The ground state of caesium-133 couples an electron spin of 1/2 to a nuclear spin of 7/2. For each total projection $m$ drawn here, the electron can point up or down, with the nucleus making up the difference. The coupling mixes these two arrangements into two levels. The curves show the frequency between them, calculated from this two-spin model.

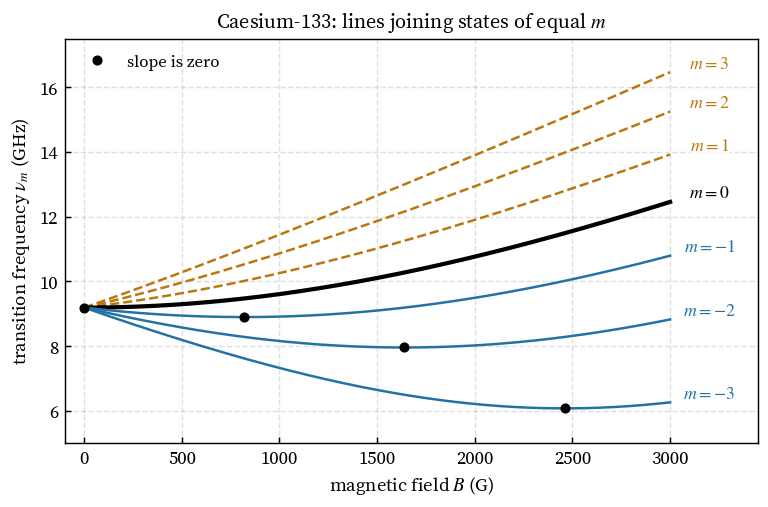

**What does the spacing of the black dots measure?**

Before mixing, the electron-up arrangement lies $mA$ above the electron-down one at zero field, where $A$ is the coupling energy. The field adds $h\times2.80$ MHz per gauss to this difference. For negative $m$ the two contributions cancel at a field proportional to $|m|$, hence the equal steps between dots. Read off one step and multiply by 2.80 MHz/G: you get $A/h\approx2.3$ GHz, a quarter of the frequency at which all the curves start.

**If the arrangements coincide in energy at a dot, why is the frequency there not zero?**

Mixing still separates the levels, and the dot's height is that separation alone. Elsewhere the energy difference between the arrangements adds to it in quadrature. For $m=-3$ that difference amounts to $3\times2.3=6.9$ GHz at zero field, so the mixing part is $\sqrt{9.2^2-6.9^2}\approx6.1$ GHz. Check it against the rightmost dot. There both levels contain electron-up and electron-down equally, so their magnetic moments along the field are equal and the slope vanishes.

**Every dot removes the first-order effect of a field error. Which one leaves the smallest second-order effect?**

Move 1000 G away from two dots: rightwards along the black curve, leftwards along $m=-3$. The first climbs about 0.4 GHz, the second about 0.6 GHz. Adding in quadrature explains this: a small energy difference matters less beside a large mixing part, so the curvature at a dot is inversely proportional to its height. The highest dot wins. It belongs to $m=0$, the clock transition, whose arrangements already coincide without any field.